# Constant logarithmic width of the silicon oxynitride field

A predominance diagram of the Si–N–O system shows which condensed phase is stable at each pair of nitrogen and oxygen partial pressures, at one temperature. The region that belongs to a phase is its *field*. We derive the boundaries of the field of silicon oxynitride, $\mathrm{Si_2N_2O}$, and the distance between them on a logarithmic oxygen axis. At each prompt marked **Predict**, write down your answer before you read on.

## 1. Premises and conventions

1. The sample is at equilibrium at a fixed, uniform temperature $T$.
2. Four condensed phases are admitted: elemental silicon, the nitride $\mathrm{Si_3N_4}$ (label A), the oxynitride $\mathrm{Si_2N_2O}$ (label B) and silica $\mathrm{SiO_2}$ (label C). Each is pure, has the fixed composition of its formula, and is taken in its form of lowest Gibbs energy at $T$.
3. The molar Gibbs energy of each condensed phase equals its standard value, with no contribution from pressure, strain or interfaces. A condensed phase that is present therefore has unit activity.
4. The gas is an ideal mixture. A species of partial pressure $p_i$ has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, where $R$ is the gas constant and the standard pressure $p^\circ$ is 1 bar.
5. A large gas reservoir fixes the partial pressures of $\mathrm{N_2}$ and $\mathrm{O_2}$ independently and exchanges nitrogen and oxygen with the sample. The total amount of silicon in the condensed phases is fixed.

The horizontal and vertical coordinates of the diagram are

$$x=\ln\frac{p_{\mathrm{N_2}}}{p^\circ},\qquad y=\ln\frac{p_{\mathrm{O_2}}}{p^\circ}.$$

Standard Gibbs energies of formation, $\Delta_fG^\circ$, refer to one mole of formula units formed at $T$ from condensed silicon and from $\mathrm{N_2}$ and $\mathrm{O_2}$ at $p^\circ$. We make them dimensionless:

$$a=\frac{\Delta_fG^\circ_A}{RT},\qquad b=\frac{\Delta_fG^\circ_B}{RT},\qquad c=\frac{\Delta_fG^\circ_C}{RT}.$$

The equilibrium constant of a reaction is $\exp(-\Delta_rG^\circ/RT)$, where $\Delta_rG^\circ$ is the sum of the formation energies of the products minus that of the reactants, with the coefficients as written. The symbol $K$ without a subscript belongs to the reaction

$$\mathrm{Si_3N_4+SiO_2=2\,Si_2N_2O}.\tag{1}$$

Its standard Gibbs energy is $\Delta G^\circ=RT(2b-a-c)$, so that

$$\ln K=-\frac{\Delta G^\circ}{RT}=a+c-2b.\tag{2}$$

> **Predict.** Reaction (1) contains no gas, and its three phases have unit activity. Does the law of mass action force $K=1$?

It does not, because $K$ is fixed by the formation energies. With all three phases present, the reaction quotient is 1 and the Gibbs energy of reaction is $-RT\ln K$, whatever the gas pressures. If $K>1$, nitride and silica react until one of them is used up. If $K<1$, the oxynitride decomposes into the other two. Coexistence of all three requires $K=1$, so for any other value we must look for boundaries at which they coexist in pairs.

## 2. Which phase is stable?

The phases contain different amounts of nitrogen and oxygen, and these are drawn from the reservoir. Silicon is the conserved element, so we compare the phases per mole of silicon. Write each as $\mathrm{SiN}_n\mathrm{O}_m$ and form it by the reaction

$$\mathrm{Si}+\frac n2\,\mathrm{N_2}+\frac m2\,\mathrm{O_2}=\mathrm{SiN}_n\mathrm{O}_m.$$

The Gibbs energy change is the chemical potential of the product minus the chemical potentials of the reactants, each multiplied by its coefficient. The standard parts combine into the formation energy per mole of silicon, which we call $RTg$. By premise 4 the gases add $-\tfrac n2RTx$ and $-\tfrac m2RTy$. The change divided by $RT$ is therefore

$$\omega=g-\frac n2\,x-\frac m2\,y.\tag{3}$$

> **Predict.** Find $n$, $m$ and $g$ for each of the four phases. Which of the four functions $\omega$ depends on both coordinates?

Dividing each formula and its formation energy by the number of silicon atoms gives these entries:

| Phase | $n$ | $m$ | $g$ |
|---|---|---|---|
| Silicon | 0 | 0 | 0 |
| Nitride, A | $4/3$ | 0 | $a/3$ |
| Oxynitride, B | 1 | $1/2$ | $b/2$ |
| Silica, C | 0 | 2 | $c$ |

Equation (3) then gives $\omega_{\mathrm{Si}}=0$ and

$$\omega_A=\frac a3-\frac{2x}{3},\qquad \omega_B=\frac b2-\frac x2-\frac y4,\qquad \omega_C=c-y.\tag{4}$$

The oxynitride, which contains both nitrogen and oxygen, is the phase whose $\omega$ depends on both coordinates.

Now let a fraction $\phi_i\ge0$ of the silicon reside in phase $i$, with $\sum_i\phi_i=1$. Measured from the state in which all the silicon is elemental, the Gibbs energy of sample and reservoir together is $RT\sum_i\phi_i\omega_i$ per mole of silicon. By the second law, at fixed temperature and pressure this quantity is a minimum at equilibrium. A weighted mean cannot lie below the smallest of the values averaged, and it reaches that value when all the weight is placed on it.

**The stable phase is thus the one with the lowest $\omega$.** Two phases share a boundary where their values of $\omega$ are equal and no other phase has a lower one. We first compare the three compounds with one another, and we bring in elemental silicon in Section 8.

## 3. The boundary between nitride and oxynitride

> **Predict.** Balance the oxidation of $\mathrm{Si_3N_4}$ to $\mathrm{Si_2N_2O}$, with $\mathrm{O_2}$ consumed and $\mathrm{N_2}$ released. What slope $dy/dx$ do the gas coefficients imply?

Four formula units of nitride hold 12 silicon atoms, enough for six units of oxynitride. These six units need six oxygen atoms, or three $\mathrm{O_2}$. They retain 12 of the 16 nitrogen atoms, so two $\mathrm{N_2}$ are released:

$$\mathrm{4\,Si_3N_4+3\,O_2=6\,Si_2N_2O+2\,N_2},\qquad \ln K_1=4a-6b.\tag{5}$$

Where both condensed phases are present, their activities are 1 and the law of mass action reads

$$K_1=\frac{(p_{\mathrm{N_2}}/p^\circ)^2}{(p_{\mathrm{O_2}}/p^\circ)^3},\qquad\text{or}\qquad \ln K_1=2x-3y.$$

Solving for $y$ gives a straight line of slope $2/3$:

$$y_1=\frac23x-\frac13\ln K_1=\frac23x+2b-\frac43a.\tag{6}$$

To find which phase is favoured on which side, subtract the functions in (4):

$$\omega_B-\omega_A=\frac b2-\frac a3+\frac x6-\frac y4=-\frac14\,(y-y_1).\tag{7}$$

The difference vanishes on the line (6), so the criterion of Section 2 and the law of mass action give the same line. For $y>y_1$ the difference is negative, and the oxynitride lies below the nitride in $\omega$. For $y<y_1$ the order is reversed.

## 4. The boundary between oxynitride and silica

> **Predict.** Further oxidation removes all the remaining nitrogen. Will this second boundary be steeper than the first, less steep, or parallel to it?

Two formula units of oxynitride hold four silicon atoms and give four units of silica. These need eight oxygen atoms, of which two are already present, so three $\mathrm{O_2}$ are consumed. The four nitrogen atoms leave as two $\mathrm{N_2}$:

$$\mathrm{2\,Si_2N_2O+3\,O_2=4\,SiO_2+2\,N_2},\qquad \ln K_2=2b-4c.\tag{8}$$

The gas coefficients are those of reaction (5). The law of mass action therefore has the same form, $\ln K_2=2x-3y$, and the second line is parallel to the first:

$$y_2=\frac23x-\frac13\ln K_2=\frac23x+\frac43c-\frac23b.\tag{9}$$

Subtracting the functions in (4) again identifies the two sides:

$$\omega_C-\omega_B=c-\frac b2+\frac x2-\frac{3y}{4}=-\frac34\,(y-y_2).\tag{10}$$

Silica is favoured over the oxynitride for $y>y_2$, and the oxynitride over silica for $y<y_2$.

Let $p_1$ and $p_2$ be the oxygen partial pressures on the two lines at the same nitrogen pressure. Taking exponentials of (6) and (9) gives

$$\frac{p_1}{p^\circ}=K_1^{-1/3}\left(\frac{p_{\mathrm{N_2}}}{p^\circ}\right)^{2/3},\qquad \frac{p_2}{p^\circ}=K_2^{-1/3}\left(\frac{p_{\mathrm{N_2}}}{p^\circ}\right)^{2/3}.\tag{11}$$

On both lines the oxygen pressure is proportional to the two-thirds power of the nitrogen pressure.

## 5. The distance between the lines

> **Predict.** Divide $p_2$ by $p_1$. What happens to the nitrogen pressure, and which power of $K$ remains? As a hint, subtract reaction (8) from reaction (5).

The nitrogen factors in (11) are identical and cancel:

$$\frac{p_2}{p_1}=\left(\frac{K_1}{K_2}\right)^{1/3}.$$

When reaction (8) is subtracted from reaction (5), the three $\mathrm{O_2}$ and the two $\mathrm{N_2}$ cancel as well. Moving the terms with negative coefficients to the opposite side leaves

$$\mathrm{4\,Si_3N_4+4\,SiO_2=8\,Si_2N_2O},$$

which is four times reaction (1). Standard Gibbs energies of reaction add in the same way as the reactions, and hence so do the logarithms of the constants:

$$\ln K_1-\ln K_2=(4a-6b)-(2b-4c)=4(a+c-2b)=4\ln K.$$

Thus $K_1/K_2=K^4$, and

$$\frac{p_2}{p_1}=K^{4/3},\qquad y_2-y_1=\frac43\ln K.\tag{12}$$

The 4 in the exponent counts the multiples of reaction (1), and the 3 counts the oxygen molecules in each boundary reaction. We define the logarithmic width $w$ as the vertical distance between the lines in decades of oxygen pressure:

$$w=\log_{10}\frac{p_2}{p_1}=\frac43\log_{10}K=-\frac{4\,\Delta G^\circ}{3RT\ln10}.\tag{13}$$

The nitrogen pressure does not appear in (13), but the temperature does. The van 't Hoff equation, $d\ln K/dT=\Delta H^\circ/RT^2$, with $\Delta H^\circ$ the standard enthalpy of reaction (1), gives

$$\frac{dw}{dT}=\frac{4\,\Delta H^\circ}{3RT^2\ln10}.$$

Heating therefore reduces $w$ if reaction (1) is exothermic and increases it if the reaction is endothermic.

## 6. When is there a field between the lines?

> **Predict.** For $K<1$, equation (13) gives a negative width. What does the diagram look like in that case?

By (7) and (10), the oxynitride has a lower $\omega$ than both other compounds when $y>y_1$ and $y<y_2$ hold together. By (12), such values of $y$ exist if $K>1$. If $K<1$, then $y_2<y_1$ and no value of $y$ meets both conditions. The oxynitride then has no field, in agreement with its decomposition by the reverse of reaction (1).

In that case the nitride borders directly on silica. From (4),

$$\omega_C-\omega_A=-(y-y_3),\qquad y_3=\frac23x+c-\frac a3.\tag{14}$$

The line $y_3$ has the slope $2/3$ too, with the nitride favoured below it and silica above it.

> **Predict.** For $K>1$, where does the line $y_3$ lie relative to the other two? Is it midway between them?

Subtract (6) from the expression for $y_3$, and subtract that expression from (9):

$$y_3-y_1=a+c-2b=\ln K,\qquad y_2-y_3=\frac{a+c-2b}{3}=\frac13\ln K.\tag{15}$$

For $K>1$ the line $y_3$ lies inside the strip, three quarters of the way from the lower edge to the upper edge. Along it the oxynitride has a lower $\omega$ than either nitride or silica, so it is not a boundary of the equilibrium diagram.

Equation (15) also shows that the third compound does not interfere with either edge. The lower edge lies below $y_3$, where silica has a higher $\omega$ than the nitride. The upper edge lies above $y_3$, where the nitride has a higher $\omega$ than silica. With rising oxygen pressure, the compound of lowest $\omega$ is thus first the nitride, then the oxynitride, then silica. For $K=1$ the three lines coincide and the strip shrinks to a line.

## 7. Why the slopes agree

> **Predict.** Return to the table in Section 2. Find a linear relation between $n$ and $m$ that the three compounds obey and elemental silicon does not.

The relation is

$$3n+2m=4.\tag{16}$$

It is the balance of the formal oxidation numbers $+4$ for silicon, $-3$ for nitrogen and $-2$ for oxygen. Along the boundary of any two phases $i$ and $j$, the difference $\omega_i-\omega_j$ stays zero, so (3) gives

$$(n_i-n_j)\,dx+(m_i-m_j)\,dy=0.$$

If both phases obey (16), then $3(n_i-n_j)=-2(m_i-m_j)$, and for phases of different composition

$$\frac{dy}{dx}=-\frac{n_i-n_j}{m_i-m_j}=\frac23.$$

The slope follows from the compositions, in which three oxygen atoms replace two nitrogen atoms. The formation energies set the intercepts.

The exponent $4/3$ can be traced to the compositions in the same way. Consider a single intermediate compound that takes a fraction $f$ of its silicon from silica and the rest from the nitride, with $0<f<1$. It has $n=\tfrac43(1-f)$ and $m=2f$, which satisfy (16). Let its Gibbs energy per mole of silicon lie $RT\delta$ below that of the corresponding mixture of nitride and silica, with $\delta>0$. Compound and mixture contain the same amounts of nitrogen and oxygen, so their gas terms in (3) are equal and

$$\omega=(1-f)\,\omega_A+f\,\omega_C-\delta.$$

> **Predict.** Use (14) to find where this $\omega$ equals $\omega_A$ and where it equals $\omega_C$. How far apart are the two lines?

Subtracting $\omega_A$ and $\omega_C$ in turn gives

$$\omega-\omega_A=-f\,(y-y_3)-\delta,\qquad \omega-\omega_C=(1-f)(y-y_3)-\delta.$$

The first difference vanishes at $y=y_3-\delta/f$ and the second at $y=y_3+\delta/(1-f)$. The distance between these lines is

$$\frac{\delta}{f}+\frac{\delta}{1-f}=\frac{\delta}{f(1-f)}.\tag{17}$$

Reaction (1) involves four silicon atoms, one of which comes from silica. For $\mathrm{Si_2N_2O}$, therefore, $f=\tfrac14$ and $\delta=\tfrac14\ln K$. The two terms on the left of (17) become $\ln K$ and $\tfrac13\ln K$, as in (15), and their sum reproduces (12).

## 8. Where elemental silicon ends the strip

From here on we take $K>1$. To be stable, the oxynitride must also have a lower $\omega$ than elemental silicon, for which $\omega=0$.

> **Predict.** Follow the strip toward low nitrogen pressure. Does it continue indefinitely? If not, which edge is cut first?

The function $\omega_B$ in (4) can be written as

$$\omega_B=-\frac14\,(y-y_4),\qquad y_4=2b-2x.\tag{18}$$

The oxynitride is favoured over silicon above the line $y_4$, whose slope is $-2$. Combining the three comparisons, its field is the region

$$\max(y_1,y_4)<y<y_2.$$

Silicon therefore acts on the lower edge. To see where, subtract (6) from (18):

$$y_4-y_1=\frac43a-\frac83x=-\frac83\,(x-x_*),\qquad x_*=\frac a2.\tag{19}$$

By (4), $x_*$ is also the value at which $\omega_A=0$. The corresponding nitrogen pressure,

$$p_*=p^\circ e^{a/2},\tag{20}$$

is thus the decomposition pressure of the nitride, at which $\mathrm{Si_3N_4}$ coexists with silicon. For $x\ge x_*$ we have $y_4\le y_1$, and the strip keeps its full width. For $x<x_*$ the nitride is unstable with respect to silicon, and $y_4$ takes over as the lower edge. From (9) and (18), the vertical extent of the field is then

$$y_2-y_4=\frac83x+\frac43c-\frac83b=\frac83\,(x-x_t),\qquad x_t=b-\frac c2.\tag{21}$$

The field narrows as a wedge and ends at $x_t$, where silicon, oxynitride and silica coexist. The horizontal length of the wedge is

$$x_*-x_t=\frac{a+c-2b}{2}=\frac12\ln K,$$

so its tip lies at the nitrogen pressure $p_t=p_*K^{-1/2}$. At $x=x_*$, equation (21) gives $\tfrac83\cdot\tfrac12\ln K=\tfrac43\ln K$, and the wedge joins the strip without a jump in width.

**Result.** Under premises 1 to 5, for $K>1$ and $p_{\mathrm{N_2}}\ge p_*$, the $\mathrm{Si_3N_4/Si_2N_2O}$ and $\mathrm{Si_2N_2O/SiO_2}$ boundaries both follow $p_{\mathrm{O_2}}\propto p_{\mathrm{N_2}}^{2/3}$. The ratio of their oxygen pressures is

$$\boxed{\frac{p_2}{p_1}=K^{4/3}}$$

independent of the nitrogen pressure, where $K$ belongs to $\mathrm{Si_3N_4+SiO_2=2\,Si_2N_2O}$.

## 9. The same constant in the volatility diagram

A volatility diagram shows the equilibrium pressure of a vapour species over the stable condensed phase. Take gaseous silicon monoxide, with $s=\Delta_fG^\circ(\mathrm{SiO})/RT$. Its equilibrium pressure is the one at which the sample neither loses nor gains silicon, as premise 5 requires.

The molar Gibbs energy of the stable phase $\mathrm{SiN}_n\mathrm{O}_m$ equals $\mu_{\mathrm{Si}}+\tfrac n2\mu_{\mathrm{N_2}}+\tfrac m2\mu_{\mathrm{O_2}}$. Solving for $\mu_{\mathrm{Si}}$ and comparing with (3) gives $\mu_{\mathrm{Si}}=\mu_{\mathrm{Si}}^\circ+RT\omega$. Equilibrium of the vapour requires $\mu_{\mathrm{SiO}}=\mu_{\mathrm{Si}}+\tfrac12\mu_{\mathrm{O_2}}$, which by premise 4 becomes

$$\ln\frac{p_{\mathrm{SiO}}}{p^\circ}=\omega+\frac y2-s.\tag{22}$$

> **Predict.** At a fixed nitrogen pressure above $p_*$, by what factor does $p_{\mathrm{SiO}}$ change across the oxynitride field, and where is it highest?

With the functions (4), the slope of (22) with respect to $y$ is $+\tfrac12$ over the nitride, $+\tfrac14$ over the oxynitride and $-\tfrac12$ over silica. The SiO pressure therefore peaks at the upper edge of the oxynitride field. Across the field its logarithm rises by $\tfrac14(y_2-y_1)$, so that

$$\frac{p_{\mathrm{SiO}}(y_2)}{p_{\mathrm{SiO}}(y_1)}=K^{1/3}.\tag{23}$$

This ratio is independent of the nitrogen pressure as well.

## 10. Numerical illustration

Consider an oxynitride ceramic at 1800 K under a nitrogen partial pressure of 10 bar. We represent it by a model that obeys premises 1 to 5 and has the assumed, round formation energies in the table. All the results below belong to this model and are not measured properties of the ceramic.

| Species | Assumed $\Delta_fG^\circ$ (kJ/mol) | $\Delta_fG^\circ/RT$ |
|---|---|---|
| $\mathrm{Si_3N_4}$ | −150 | $a$ = -10.023 |
| $\mathrm{Si_2N_2O}$ | −400 | $b$ = -26.727 |
| $\mathrm{SiO_2}$ | −600 | $c$ = -40.091 |
| $\mathrm{SiO}$, gas | −250 | $s$ = -16.704 |

> **Predict.** Which two conditions must be checked before the boxed result is applied?

The first is $K>1$. Reaction (1) has $\Delta G^\circ$ = −50 kJ/mol, and $RT$ = 14.97 kJ/mol. Equation (2) gives $\ln K$ = 3.341 and $K$ = 28.2, so the oxynitride has a field.

The second is $p_{\mathrm{N_2}}\ge p_*$. Equation (20) gives $p_*$ = 0.00666 bar, and the wedge ends at $p_t$ = 0.00125 bar. The nitrogen pressure of 10 bar exceeds $p_*$, so the model ceramic lies in the range of constant width.

With $x$ = 2.303, equations (6) and (9) give $y_1$ = -38.556 and $y_2$ = -34.101. The oxynitride is thus stable between the oxygen pressures $p_1$ = 1.80 × 10⁻¹⁷ bar and $p_2$ = 1.55 × 10⁻¹⁵ bar. By (22), the SiO pressure rises from 5.82 × 10⁻⁴ bar at the lower edge to 0.00177 bar at the upper edge, a factor of $K^{1/3}$ = 3.05.

> **Predict.** Divide the nitrogen pressure by eight, which leaves it above $p_*$. What happens to $p_1$, to $p_2$ and to their ratio?

Since $8^{2/3}=4$, equation (11) lowers both oxygen pressures by a factor of four, and their ratio stays the same:

| $p_{\mathrm{N_2}}$ (bar) | $p_1$ (bar) | $p_2$ (bar) | $p_2/p_1$ |
|---|---|---|---|
| 10 | 1.80 × 10⁻¹⁷ | 1.55 × 10⁻¹⁵ | 86.0 |
| 1.25 | 4.50 × 10⁻¹⁸ | 3.87 × 10⁻¹⁶ | 86.0 |

At 1800 K the oxynitride field of the model spans a factor of $K^{4/3}$ = 86.0 in oxygen pressure, or $w$ = 1.93 decades, at 10 bar of nitrogen and at every other nitrogen pressure not below $p_*$.

The oxygen pressure at each edge of the oxynitride field is plotted against the nitrogen pressure for the model at 1800 K, with silica above the field and, below it, nitride to the right of $p_*$ and silicon to the left. Above $p_*$ = 0.00666 bar the edges are parallel on the logarithmic axes, with slope $2/3$ and a vertical separation of 1.93 decades. Below $p_*$ the field narrows as a wedge and ends at $p_t$ = 0.00125 bar, to the left of which the two curves merge into the horizontal boundary between silicon and silica.

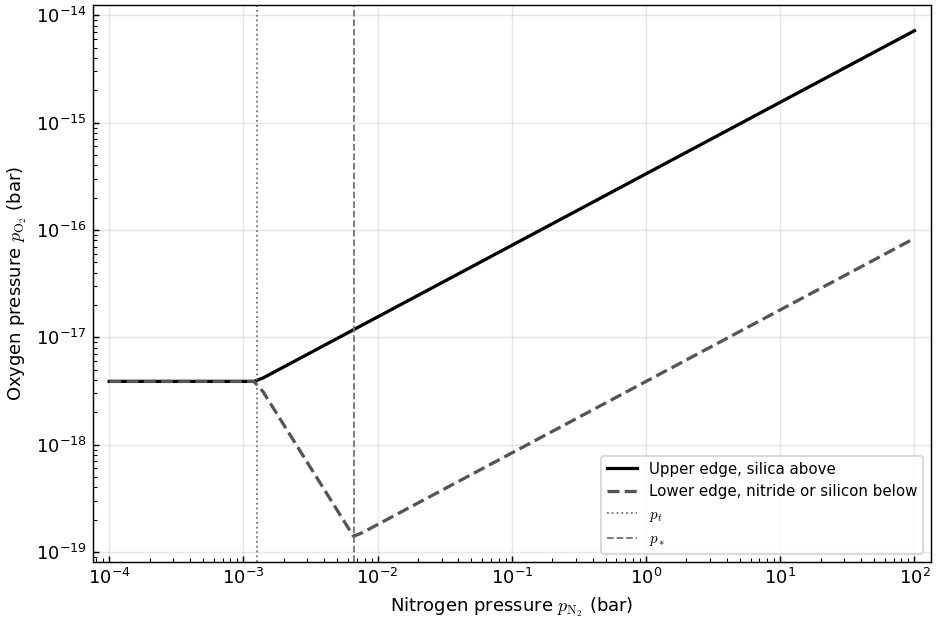

